Substrate current from an exponentially rising drain field

An electron that creates an electron–hole pair near the drain sends one hole into the substrate. The substrate current therefore counts ionisation events. This guide derives its ratio to the drain current for a field that rises exponentially towards the drain. At each "Pause", write down your prediction before reading on.

1. Premises and conventions

The device is a model n-channel transistor in saturation, in steady state. Electrons move along x towards the drain. The field E(x) is the magnitude of the field along x, and Id and Isub are magnitudes of currents. The premises are:

(a) The field is E(x) = Eₘ exp(x/ℓ) for x ≤ 0, with ℓ > 0. Its peak Eₘ lies at x = 0. The exponential is continued back to x → −∞, where the field vanishes.

(b) The potential is Vdsat at x → −∞ and Vd at x = 0, with Vd > Vdsat.

(c) An electron creates α dx pairs in a path dx, where α depends on the local field: α(E) = A exp(−B/E), with A and B positive constants.

(d) Holes do not ionise. Every generated hole leaves through the substrate contact, and Isub has no other source.

(e) There is no recombination, and no ionisation at x > 0. Every electron that reaches x = 0 is collected by the drain.

2. The peak field follows from the voltage

Pause. The field extends over an infinite distance. Is the voltage across it finite, and if so, what is it?

Integrate the field:

Vd − Vdsat = ∫ from −∞ to 0 of Eₘ exp(x/ℓ) dx = Eₘ ℓ.

The voltage is finite because the exponential decays towards the source. With the abbreviation U = Vd − Vdsat,

Eₘ = U/ℓ.

The same length ℓ sets both the steepness of the field and the peak field at a given voltage.

3. From pairs to currents

Let I(x) be the electron current at x, and let Is be its value at x → −∞. Between x and x + dx each electron adds α dx new electrons, so

dI/dx = α(E(x)) I.

Pause. What is I at the drain end, and which part of it equals the substrate current?

Separate the variables and integrate from −∞ to 0:

I(0) = Is exp(S), with S = ∫ from −∞ to 0 of α(E(x)) dx.

By premise (e), Id = I(0). Each added electron has a hole partner that goes to the substrate, so Isub = I(0) − Is. Division gives

Isub/Id = 1 − exp(−S).

Weak multiplication means S ≪ 1. To see what this permits, write

1 − exp(−S) = ∫ from 0 to S of exp(−y) dy.

For y ≥ 0 the integrand lies between 1 − y and 1. Hence

S − S²/2 ≤ Isub/Id ≤ S.

Replacing the ratio by S therefore makes an error of at most S²/2, which is a fraction S/2 of S. In weak multiplication,

Isub/Id ≈ S.

The remaining task is the integral S.

4. Use the field as the variable

The coefficient α is given in terms of E, while the integral runs over x.

Pause. How does dx look in terms of E and dE? Which property of the exponential makes the answer simple?

The derivative of an exponential is proportional to the exponential itself: dE/dx = E/ℓ. Thus dx = ℓ dE/E. As x runs from −∞ to 0, E runs from 0 to Eₘ, so

S = A ℓ ∫ from 0 to Eₘ of exp(−B/E) dE/E.

Now set u = B/E. Then ln u = ln B − ln E, which gives dE/E = −du/u. The limits E → 0 and E = Eₘ become u → ∞ and u = B/Eₘ. The minus sign reverses the limits:

S = A ℓ ∫ from B/Eₘ to ∞ of exp(−u) du/u.

The exponential integral is defined for z > 0 by

E₁(z) = ∫ from z to ∞ of exp(−u) du/u.

Here E₁ is a function, not a field. With z = B/Eₘ the result is

S = A ℓ E₁(B/Eₘ),

and in weak multiplication

Isub/Id ≈ A ℓ E₁(B/Eₘ).

The factor A ℓ is dimensionless, as is the argument B/Eₘ, so the ratio of currents is dimensionless too.

5. What if the exponential starts at a finite field?

Premise (a) continues the field back to zero. Suppose instead that ionisation is counted from a point where the field is E₀, with 0 < E₀ < Eₘ, while Eₘ is held fixed.

Pause. Which piece of the integral is lost?

The lost piece has fields from 0 to E₀. By the same substitution it equals A ℓ E₁(B/E₀). Put k = Eₘ/E₀ > 1, so that B/E₀ = kz. The substitution u = kv gives

E₁(kz) = ∫ from z to ∞ of exp(−kv) dv/v.

Write exp(−kv) = exp(−(k − 1)v) exp(−v). Since v ≥ z, the first factor is at most exp(−(k − 1)z). Therefore

E₁(kz)/E₁(z) ≤ exp(−(k − 1)z) = exp(−(B/E₀ − B/Eₘ)).

The lost fraction of S is bounded by the ratio of the ionisation coefficients at the two fields, α(E₀)/α(Eₘ).

6. The limit B ≫ Eₘ

Pause. If z is large, where are most of the pairs created: along the whole length ℓ or in a shorter region near the peak?

Let s = −x be the distance back from the peak. Then B/E = z exp(s/ℓ), and

α = α(Eₘ) exp(−z[exp(s/ℓ) − 1]).

Because exp(s/ℓ) ≥ 1 + s/ℓ, this is no larger than α(Eₘ) exp(−zs/ℓ). The bound decays over the distance ℓ/z = ℓEₘ/B, which is shorter than ℓ when z > 1. Integrating the bound over s from 0 to ∞ gives

S ≤ α(Eₘ) ℓEₘ/B.

This suggests the form of the answer: the peak coefficient multiplied by a short effective length. To show that the bound becomes the leading term, and to find its correction, shift the variable in E₁ by u = z + y:

E₁(z) = exp(−z) ∫ from 0 to ∞ of exp(−y) dy/(z + y).

Define R(z) by

E₁(z) = [exp(−z)/z] R(z), so that R(z) = ∫ from 0 to ∞ of exp(−y) z/(z + y) dy.

R is the factor that corrects the leading form exp(−z)/z.

Pause. For large z, what is R to first order in 1/z? Does the correction raise or lower the current?

Use the algebraic identity

z/(z + y) = 1 − y/z + y²/[z(z + y)].

It can be checked by putting the right side over the common denominator z(z + y): the numerator is z² + zy − yz − y² + y² = z². The first two terms integrate with ∫ exp(−y) dy = 1 and ∫ y exp(−y) dy = 1, both from 0 to ∞. So

R(z) = 1 − 1/z + ρ, with ρ = ∫ from 0 to ∞ of exp(−y) y²/[z(z + y)] dy.

The remainder ρ is positive. Replacing z + y by the smaller number z increases the integrand, and ∫ y² exp(−y) dy = 2, so

0 < ρ < 2/z².

Hence R → 1 as z → ∞, and the first relative correction is −1/z = −Eₘ/B. Restoring the factors,

S = (A ℓ Eₘ/B) exp(−B/Eₘ) [1 − Eₘ/B + ρ], with 0 < ρ < 2(Eₘ/B)².

For B ≫ Eₘ and weak multiplication,

Isub/Id ≈ (A ℓ Eₘ/B) exp(−B/Eₘ).

The bounds also fix the order of the approximations to S. The leading form lies above S, by the bound found from exp(s/ℓ) ≥ 1 + s/ℓ. The form with the factor 1 − Eₘ/B lies below S, because ρ > 0.

The full result lies between the leading form and the form with the factor 1 − Eₘ/B when all three are divided by the leading form and plotted against z = B/Eₘ. These ratios depend on z alone, so no other parameter has to be fixed. Both approximations approach the full result as z grows, and the first-order form does so much sooner.

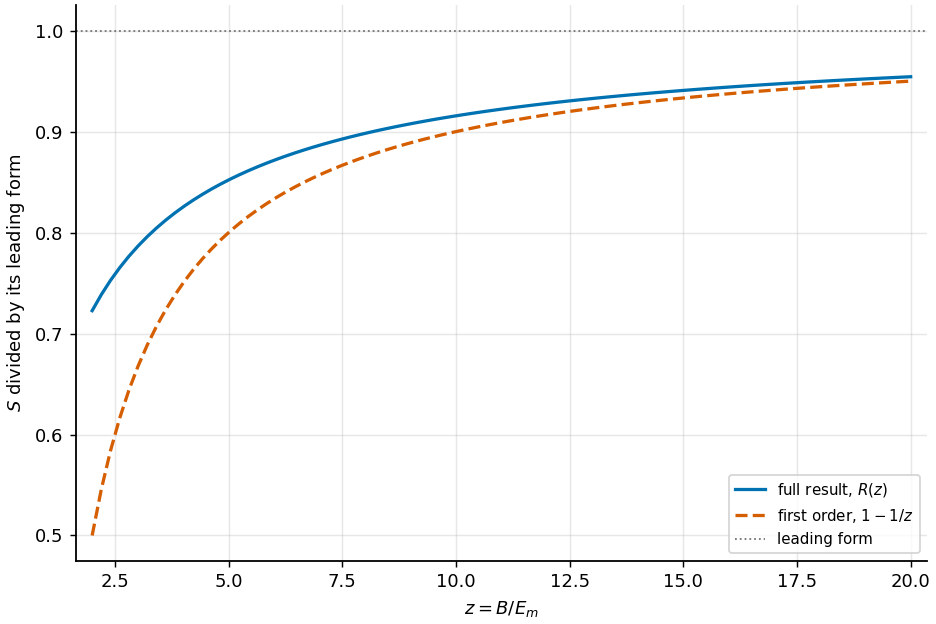

7. What a voltage sweep reveals

Insert Eₘ = U/ℓ. Then z = Bℓ/U, and the prefactor A ℓ Eₘ/B becomes AU/B. Therefore

S/U = (A/B) exp(−Bℓ/U) R(Bℓ/U).

Pause. If ln(S/U) is plotted against 1/U, with voltages in a fixed unit and with A, B, ℓ and Vdsat held constant, what slope do you expect? By what order in 1/z does the correction R change it?

The logarithm is ln(A/B) − Bℓ/U + ln R. Since z is proportional to 1/U with the factor Bℓ,

slope = −Bℓ (1 − R′/R), where R′ = dR/dz.

It is tempting to answer that the slope is changed by a fraction 1/z, as the current is. Differentiate the integral for R to test this. The derivative of z/(z + y) with respect to z is y/(z + y)², so

R′ = ∫ from 0 to ∞ of exp(−y) y/(z + y)² dy.

This is positive and smaller than (1/z²) ∫ y exp(−y) dy = 1/z². For z > 1, the earlier result R > 1 − 1/z then gives

0 < R′/R < 1/[z(z − 1)].

The fractional change of the slope is thus of second order in 1/z. The slope is slightly less steep than −Bℓ at large z, and it yields the product Bℓ, not B and ℓ separately.

8. Numerical illustration: a drain sweep from 2 to 5 V

Take a model transistor with these assumed parameters, held constant through the sweep:

A = 2 × 10⁶ cm⁻¹
B = 1.7 × 10⁶ V/cm
ℓ = 100 nm
Vdsat = 1 V

They give A ℓ = 20 and Bℓ = 17 V.

Pause. The excess voltage U grows by a factor of 4.0 over the sweep. Will the current ratio grow by a similar factor?

For each drain voltage, compute Eₘ = U/ℓ, then z = B/Eₘ, then S = A ℓ E₁(z). The leading form is A ℓ exp(−z)/z.

Vd = 2 V: Eₘ = 1.00 × 10⁵ V/cm; z = 17; S = 4.61 × 10⁻⁸; leading form 4.87 × 10⁻⁸.

Vd = 3 V: Eₘ = 2.00 × 10⁵ V/cm; z = 8.50; S = 4.32 × 10⁻⁴; leading form 4.79 × 10⁻⁴.

Vd = 4 V: Eₘ = 3.00 × 10⁵ V/cm; z = 5.67; S = 0.0106; leading form 0.0122.

Vd = 5 V: Eₘ = 4.00 × 10⁵ V/cm; z = 4.25; S = 0.0559; leading form 0.0671.

From the first to the last voltage S grows by a factor of 1.21 × 10⁶, far more than U does, because U stands in the denominator of an exponent.

Now compare the correction R − 1 with its first-order value −Eₘ/B. At 2 V they are −0.0529 and −0.0588. At 5 V they are −0.167 and −0.235. The first-order value is closer at the lower voltage, where z is larger.

Next check weak multiplication at the top of the sweep, where S is largest. The relation Isub/Id = 1 − exp(−S) gives 0.0544, against S = 0.0559. The weak-multiplication result is high by 2.8 %.

Finally, use the values of S at the two ends of the sweep as if they were readings. The line through the two points of ln(S/U) against 1/U has a slope of −16.83 V. The parameters give −Bℓ = −17.00 V. The line recovers Bℓ with an error of 1.0 %, although the leading form overestimates S itself by 20 % at 5 V.

For this model at Vd = 5 V, the weak-multiplication result is Isub/Id ≈ A ℓ E₁(B/Eₘ) = 0.0559.